\section*{When a parity check passes a wrong word}

A configuration-memory frame is divided into words of $n$ bits, and one bit of each word is a parity bit. The frame is written, exposed to a proton beam, and read once after the beam is off. How often does a word come back wrong although its parity is right? Three bits are enough to find out. Cover the text below each question until you have an answer.

\subsection*{The rules of the model}

The parity bit is set so that the number of ones in the written word, parity bit included, is even. The checker makes no errors of its own, and it raises an alarm when the number of ones read is odd. Each bit, parity bit included, differs from its written value with the same probability $p$, independently of the others. An \emph{undetected error} is a word that differs from the written one and raises no alarm. Its probability is called $U_n$.

\textbf{Predict.} One bit flips. Does the checker notice? What if two flip?

Each flip changes the number of ones by $+1$ or $-1$, so it reverses the parity. An odd number of flips raises the alarm; an even number does not. The undetected errors are therefore the patterns with $2, 4, 6, \dots$ flips.

\subsection*{Three bits, eight patterns}

With $n=2$ the single missed pattern is the double flip, so $U_2=p^2$. Three bits, two for data and one for parity, form the smallest word in which a missed pattern also contains an unflipped bit. Sort its eight flip patterns by the number of flips:

\begin{center}
\begin{tabular}{cccl}
flips & patterns & probability of each & outcome \\ \hline
0 & 1 & $(1-p)^3$ & correct, no alarm \\
1 & 3 & $p(1-p)^2$ & wrong, alarm \\
2 & 3 & $p^2(1-p)$ & wrong, no alarm \\
3 & 1 & $p^3$ & wrong, alarm
\end{tabular}
\end{center}

\textbf{Predict.} Which row gives $U_3$?

The row with two flips is the one that is wrong and silent:
\begin{equation}
U_3 = 3p^2(1-p). \label{three}
\end{equation}

\subsection*{The same answer without a list}

A list of patterns doubles in length with each added bit. A sign does the same work. Give each flipped bit the factor $-1$ and each unflipped bit the factor $+1$, and let $s$ be the product of the factors. Then $s=+1$ for an even number of flips and $s=-1$ for an odd number.

\textbf{Predict.} What is the mean of one factor, and what is the mean of $s$ for three bits?

One factor has the mean $(1-p)-p=1-2p$. The bits are independent, so the means multiply and $\langle s\rangle=(1-2p)^3$. The mean is also the difference between the probabilities of even and odd, while their sum is 1:
\begin{equation}
P_{\mathrm{even}}-P_{\mathrm{odd}}=(1-2p)^3, \qquad
P_{\mathrm{even}}+P_{\mathrm{odd}}=1 .
\end{equation}
Half the sum of these two equations is $P_{\mathrm{even}}$. It still contains the correct word, with no flips, which has to be taken out:
\begin{equation}
U_3=\frac{1+(1-2p)^3}{2}-(1-p)^3 .
\end{equation}
Expand both terms:
\begin{equation}
U_3=(1-3p+6p^2-4p^3)-(1-3p+3p^2-p^3)=3p^2-3p^3 ,
\end{equation}
which is equation (\ref{three}) again.

\subsection*{From three bits to $n$}

\textbf{Predict.} What changes in the argument for $n$ bits?

The number of factors changes, and nothing else does:
\begin{equation}
U_n=\frac{1+(1-2p)^n}{2}-(1-p)^n . \label{general}
\end{equation}

For rare flips, count pairs. A word of $n\ge 2$ bits contains $n(n-1)/2$ pairs, and a given pair flips with probability $p^2$. Every missed pattern contains at least one flipped pair, so $U_n$ is at most the sum of the pair probabilities. In the other direction, every pattern with exactly two flips is missed, so $U_n$ is at least the probability of those patterns:
\begin{equation}
\frac{n(n-1)}{2}\,p^2(1-p)^{n-2}\;\le\; U_n\;\le\;\frac{n(n-1)}{2}\,p^2 .
\end{equation}
Bernoulli's inequality gives $(1-p)^{n-2}\ge 1-(n-2)p$. Let $r_n$ be the ratio of $U_n$ to the pair estimate $n(n-1)p^2/2$. For $0<p\le 1$,
\begin{equation}
1-(n-2)p\;\le\; r_n\;\le\; 1 . \label{bounds}
\end{equation}
The ratio tends to 1 when $np\to 0$, even if $n$ grows at the same time. Hence
\begin{equation}
U_n\simeq\frac{n(n-1)}{2}\,p^2 \qquad (np\ll 1). \label{pairs}
\end{equation}
For three bits, equation (\ref{three}) gives $r_3=1-p$, which is the lower bound itself.

\subsection*{Putting the beam in}

Let $\sigma$ be the upset cross-section of one bit and $\Phi$ the proton fluence, the number of protons per unit area. Upsets of one bit follow a Poisson distribution with mean $\mu=\sigma\Phi$. Each upset toggles the bit, whatever its value, and different bits are upset independently.

\textbf{Predict.} Is $p$ equal to the probability of at least one upset?

No. Two upsets restore the bit, so $p$ is the probability of an odd number of upsets. The sign helps once more. For a Poisson number $k$,
\begin{equation}
\langle(-1)^k\rangle=e^{-\mu}\sum_{k=0}^{\infty}\frac{(-\mu)^k}{k!}=e^{-2\mu},
\qquad
p=\frac{1-e^{-2\mu}}{2} . \label{beam}
\end{equation}

Take an assumed cross-section of 1 nm$^2$ per bit and two fluences, 0.001 and 0.01 protons per nm$^2$. Equation (\ref{beam}) gives 0.999 and 9.90 wrong bits per thousand. The table compares the three-bit word with a word of 33 bits. The columns $U_n$ and ``pairs'' give expected missed words per thousand words, from equations (\ref{general}) and (\ref{pairs}).

\begin{center}
\begin{tabular}{ccccc}
$n$ & $\Phi$ (nm$^{-2}$) & $U_n$ & pairs & $r_n$ \\ \hline
3 & 0.001 & 0.00299 & 0.00299 & 0.9990 \\
3 & 0.01 & 0.291 & 0.294 & 0.9901 \\
33 & 0.001 & 0.511 & 0.527 & 0.9696 \\
33 & 0.01 & 38.3 & 51.8 & 0.7403
\end{tabular}
\end{center}

For the longer word, $np$ is 0.0330 at the lower fluence and 0.327 at the higher one. The lower bounds on $r_n$ from (\ref{bounds}) are 0.969 and 0.693, and both ratios in the table lie between their bound and 1.

\textbf{Predict.} The fluence rises tenfold. Does the number of missed long words rise a hundredfold?

It rises by a factor of 75.0, which is less than a hundred. Two effects reduce it. Double upsets of the same bit keep $p$ from rising tenfold, and $r_n$ falls because $np$ is larger.

\subsection*{A last check at high fluence}

\textbf{Predict.} What does $U_3$ approach when the fluence grows without limit?

Equation (\ref{beam}) gives $p\to 1/2$, so all eight patterns become equally likely. Three of them are wrong and silent, and $U_3\to 3/8$. Equation (\ref{three}) gives the same value. For $n$ bits, equation (\ref{general}) gives
\begin{equation}
U_n\to\frac12-\frac{1}{2^n} .
\end{equation}
Half of all patterns pass the check, and one of those is the correct word.

Both word lengths follow their pair estimates at low fluence and level off at high fluence, but the longer word leaves its estimate much earlier. The curves show $U_n$ and the pair estimate $n(n-1)p^2/2$ against $\Phi$ for $n=3$ and $n=$ 33, with $\sigma$ fixed at 1 nm$^2$. For the longer word the estimate even rises above 1, where it can no longer be read as a probability.

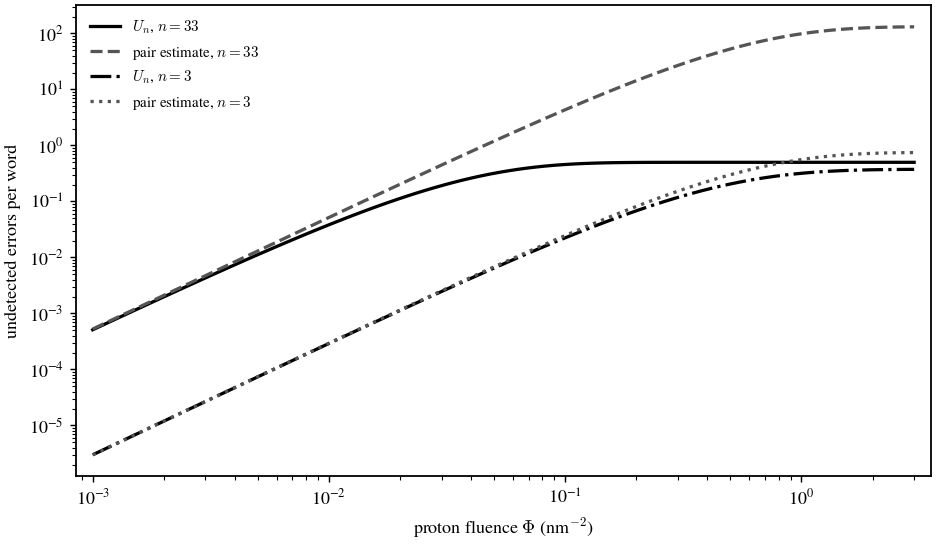

